\section{Response of the minimum crystallisation thickness}

\subsection{Stack, conventions and criterion}

The model stack is a uniform In$_2$O$_3$ channel film of thickness $d$ between two Al$_2$O$_3$ layers. Its energies are assumed parameters, so the numerical results belong to the model. Two end states are compared: a fully amorphous film and a fully crystalline film. They have the same composition, density and area, and both are free of stress. The Al$_2$O$_3$ layers stay as they are. In the reference state the crystalline film has no grain boundaries.

Let $f_a$ and $f_c$ be the bulk free energies per volume of the amorphous and the crystalline phase. Let $\gamma_{a,t}$ and $\gamma_{a,b}$ be the energies per area of the top and bottom interfaces when the film is amorphous, and $\gamma_{c,t}$ and $\gamma_{c,b}$ those when it is crystalline. The free energies per film area are
\begin{equation}
F_a = d f_a + \gamma_{a,t} + \gamma_{a,b}, \qquad
F_c = d f_c + \gamma_{c,t} + \gamma_{c,b}.
\end{equation}
With the bulk driving energy $\Delta G = f_a - f_c$ and the interface cost
\begin{equation}
\Delta\gamma = (\gamma_{c,t} + \gamma_{c,b}) - (\gamma_{a,t} + \gamma_{a,b}),
\label{eq:cost}
\end{equation}
the change of free energy per area on complete crystallisation is
\begin{equation}
W = F_c - F_a = \Delta\gamma - d\,\Delta G .
\label{eq:W}
\end{equation}
Crystallisation lowers the free energy when $W<0$. For $\Delta G>0$ and $\Delta\gamma>0$ this means
\begin{equation}
d > d_c, \qquad d_c = \frac{\Delta\gamma}{\Delta G}.
\label{eq:dc}
\end{equation}
For $\Delta G>0$ and $\Delta\gamma\le 0$, $W$ is negative at every $d>0$, and there is no positive minimum thickness.

The driving energy depends on temperature. Let $\Delta h$ and $\Delta s$ be the amorphous minus crystalline values of enthalpy and entropy per volume, both positive and taken as constant over the temperatures considered. The bulk phases have equal free energy at $T_0=\Delta h/\Delta s$. Since $\Delta G=\Delta h-T\Delta s$,
\begin{equation}
\Delta G(T) = \Delta h\left(1-\frac{T}{T_0}\right), \qquad T<T_0 .
\label{eq:drive}
\end{equation}
The interface energies are taken as independent of temperature.

\subsection{Question}

A film with $d=$ 2 nm is annealed at 600 K. The assumed bulk parameters are $\Delta h=$ 800 J\,cm$^{-3}$ and $T_0=$ 2000 K. The assumed interface energies are $\gamma_{c,t}=$ 0.9, $\gamma_{c,b}=$ 0.8, $\gamma_{a,t}=$ 0.4 and $\gamma_{a,b}=$ 0.3 J\,m$^{-2}$. Each of the following changes is made separately, starting from this reference state. How does $d_c$ respond, and does complete crystallisation of the film still lower its free energy?

\begin{enumerate}
\item The annealing temperature is raised to 800 K.
\item A treatment of the top interface lowers $\gamma_{c,t}$ by an assumed 0.2 J\,m$^{-2}$ and leaves $\gamma_{a,t}$ unchanged.
\item A different treatment raises both $\gamma_{c,t}$ and $\gamma_{a,t}$ by an assumed 0.2 J\,m$^{-2}$.
\item The film crystallises into upright square columns of assumed side $L=$ 20 nm, with an assumed grain-boundary energy $\gamma_g=$ 0.5 J\,m$^{-2}$.
\item The top layer is replaced by another dielectric, with assumed energies $\gamma_{c,t}=$ 0.4 J\,m$^{-2}$ and $\gamma_{a,t}=$ 1.0 J\,m$^{-2}$.
\item The film is thinned to 1.5 nm.
\end{enumerate}

\subsection{Prediction by reasoning}

\paragraph{Change 1: higher temperature.}
The amorphous phase has the larger entropy, so heating lowers its free energy faster than that of the crystal. The driving energy falls while the interface cost stays. More volume per area is then needed to pay the same cost, and $d_c$ rises. As $\Delta G$ is proportional to $T_0-T$, the threshold grows in inverse proportion to the remaining distance from $T_0$. Equal steps of temperature therefore produce growing steps of $d_c$.

\paragraph{Change 2: cheaper crystalline interface.}
The bulk gain per thickness is unchanged and the cost is smaller. The threshold falls in the same proportion as $\Delta\gamma$.

\paragraph{Change 3: equal shift of both energies.}
The added energy is present before and after crystallisation. It cancels in the difference, so neither $d_c$ nor $W$ changes. A high interface energy by itself does not obstruct crystallisation; the difference between the two phases enters.

\paragraph{Change 4: grain boundaries.}
The boundaries stand upright through the film, so their total area grows with $d$. Their energy acts as a deduction from the bulk driving energy and not as an addition to the fixed interface cost. The threshold rises, and narrower columns raise it further. When the deduction consumes the whole driving energy, added thickness no longer helps.

\paragraph{Change 5: another top layer.}
The new layer favours the crystal at the top interface. If this preference outweighs the opposite preference at the bottom, the total cost becomes negative. Interfaces and bulk then both favour the crystal, and the threshold disappears.

\paragraph{Change 6: thinner film.}
The threshold contains no actual film thickness, so $d_c$ stays. The film loses bulk gain at constant interface cost, and $W$ rises. Its sign reverses if the new thickness lies below $d_c$.

\subsection{Calculation}

\paragraph{Reference state.}
Equations (\ref{eq:cost}) and (\ref{eq:drive}) give $\Delta\gamma=$ 1 J\,m$^{-2}$ and $\Delta G=$ 560 J\,cm$^{-3}$. Hence $d_c=$ 1.79 nm. For the given film, Eq.~(\ref{eq:W}) gives $W=$ −0.120 J\,m$^{-2}$, so complete crystallisation lowers the free energy.

\paragraph{Change 1.}
Let $T'$ be the new temperature and $d_c'$ the new threshold. From Eqs.~(\ref{eq:dc}) and (\ref{eq:drive}),
\begin{equation}
\frac{d_c'}{d_c}=\frac{T_0-T}{T_0-T'}, \qquad
\frac{d_c'-d_c}{d_c}=\frac{T'-T}{T_0-T'} .
\label{eq:temp}
\end{equation}
The threshold rises by 16.7 \% to 2.08 nm. The slope at the initial temperature, $\partial d_c/\partial T=d_c/(T_0-T)$, would predict a rise of 14.3 \%. The full rise is larger because the denominator in Eq.~(\ref{eq:temp}) contains the final temperature.

The new threshold exceeds the film thickness, and $W$ becomes 0.0400 J\,m$^{-2}$. The sign changes at the temperature where $W=0$:
\begin{equation}
T_* = T_0\left(1-\frac{\Delta\gamma}{\Delta h\,d}\right).
\label{eq:Tstar}
\end{equation}
For this film $T_*=$ 750 K, which lies between the two annealing temperatures. Below $T_*$ the crystalline film has the lower free energy; between $T_*$ and $T_0$ the amorphous film has it, although the bulk crystal is still favoured.

Change 1, the rise in annealing temperature, is plotted as the threshold $d_c'$ against $T'$, together with its tangent at $T=$ 600 K, for fixed $\Delta\gamma=$ 1 J\,m$^{-2}$, $\Delta h=$ 800 J\,cm$^{-3}$ and $T_0=$ 2000 K. The threshold curves upwards away from the tangent and crosses the film thickness of 2 nm at $T_*$.

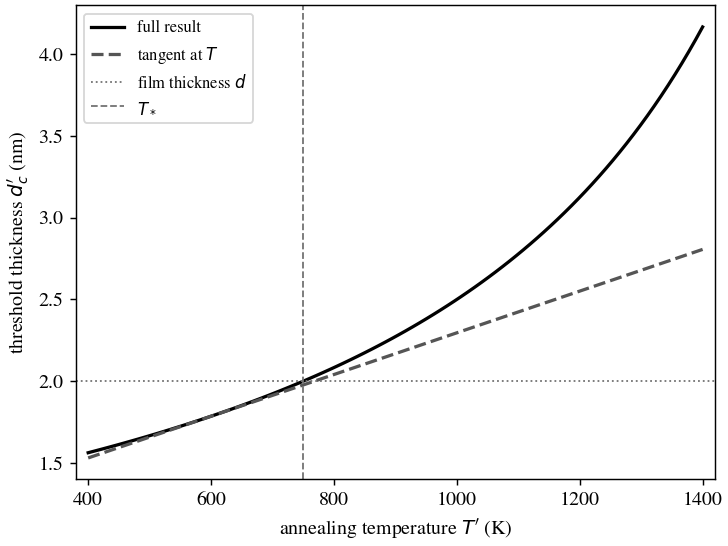

\paragraph{Change 2.}
If $\gamma_{c,t}$ falls by $\delta$, then
\begin{equation}
d_c' = \frac{\Delta\gamma-\delta}{\Delta G}
= d_c-\frac{\delta}{\Delta G}, \qquad \delta<\Delta\gamma .
\end{equation}
The threshold falls by 20 \% to 1.43 nm. The free energy change is $W=$ −0.320 J\,m$^{-2}$, lower than in the reference state by $\delta$.

\paragraph{Change 3.}
Adding the same amount to $\gamma_{c,t}$ and $\gamma_{a,t}$ in Eq.~(\ref{eq:cost}) leaves $\Delta\gamma=$ 1 J\,m$^{-2}$. The threshold remains 1.79 nm.

\paragraph{Change 4.}
An array of $n\times n$ columns has $2n(n-1)$ internal walls, each of length $L$ in the film plane. The array covers the area $n^2L^2$. For large $n$ the wall length per film area tends to $2/L$, and the wall area per film volume has the same value. Therefore
\begin{equation}
W=\Delta\gamma-d\left(\Delta G-\frac{2\gamma_g}{L}\right), \qquad
d_c'=\frac{\Delta\gamma}{\Delta G-2\gamma_g/L},
\label{eq:grain}
\end{equation}
where the threshold requires $L>2\gamma_g/\Delta G$. The interface energies are the same for all columns, and no separate energy is assigned to the lines where walls meet.

The driving energy is reduced to 510 J\,cm$^{-3}$, and the threshold rises by 9.80 \% to 1.96 nm. The film still gains from crystallisation, with $W=$ −0.0200 J\,m$^{-2}$. Solving $W=0$ for the column side gives
\begin{equation}
L_* = \frac{2\gamma_g}{\Delta G-\Delta\gamma/d},
\end{equation}
which is 16.7 nm for this film. Columns narrower than $L_*$ make $W$ positive. At or below $L=$ 1.79 nm the bracket in Eq.~(\ref{eq:grain}) is zero or negative, and no film thickness makes $W$ negative.

\paragraph{Change 5.}
The replaced layer gives $\Delta\gamma=$ −0.100 J\,m$^{-2}$. Since this is negative, the criterion imposes no positive minimum thickness. The film has $W=$ −1.22 J\,m$^{-2}$. Inserting the negative cost in Eq.~(\ref{eq:dc}) would give a negative length; its meaning is that every $d>0$ satisfies $W<0$.

\paragraph{Change 6.}
The threshold stays at 1.79 nm, and the thinned film lies below it. The free energy change is $W=$ 0.160 J\,m$^{-2}$, so complete crystallisation would raise the free energy at the reference temperature. Equation (\ref{eq:Tstar}) gives $T_*=$ 333 K for the thinned film. Thinning thus lowers the temperature below which the crystalline state is favoured.

\begin{center}
\begin{tabular}{lccc}
\hline
State & $d_c$ (nm) & $W$ (J\,m$^{-2}$) & Film free energy \\
\hline
Reference & 1.79 & −0.120 & lowered \\
1. Higher temperature & 2.08 & 0.0400 & raised \\
2. Lower $\gamma_{c,t}$ & 1.43 & −0.320 & lowered \\
3. Equal shift & 1.79 & −0.120 & lowered \\
4. Columnar grains & 1.96 & −0.0200 & lowered \\
5. Another top layer & none & −1.22 & lowered \\
6. Thinner film & 1.79 & 0.160 & raised \\
\hline
\end{tabular}
\end{center}

\subsection{Two opposing changes together}

Changes 1 and 2 move the threshold in opposite directions. When both are made, their factors multiply:
\begin{equation}
\frac{d_c'}{d_c}=
\left(\frac{\Delta\gamma-\delta}{\Delta\gamma}\right)
\left(\frac{T_0-T}{T_0-T'}\right).
\label{eq:both}
\end{equation}
Setting this ratio to one gives the reduction of interface energy that compensates the heating,
\begin{equation}
\delta_* = \Delta\gamma\,\frac{T'-T}{T_0-T}.
\end{equation}
It is 0.143 J\,m$^{-2}$. The treatment in change 2 provides more than this, so the combined threshold must lie below the reference value. Equation (\ref{eq:both}) gives 1.67 nm, a fall of 6.67 \%.

Adding the two separate percentages would predict a fall of 3.33 \%. With relative changes $r_1$ and $r_2$, the combined change is $r_1+r_2+r_1r_2$. Here $r_1>0$ and $r_2<0$, so the product term is negative and deepens the fall. At the higher temperature the treated film has $W=$ −0.160 J\,m$^{-2}$: the interface treatment restores the free energy gain that heating alone removes.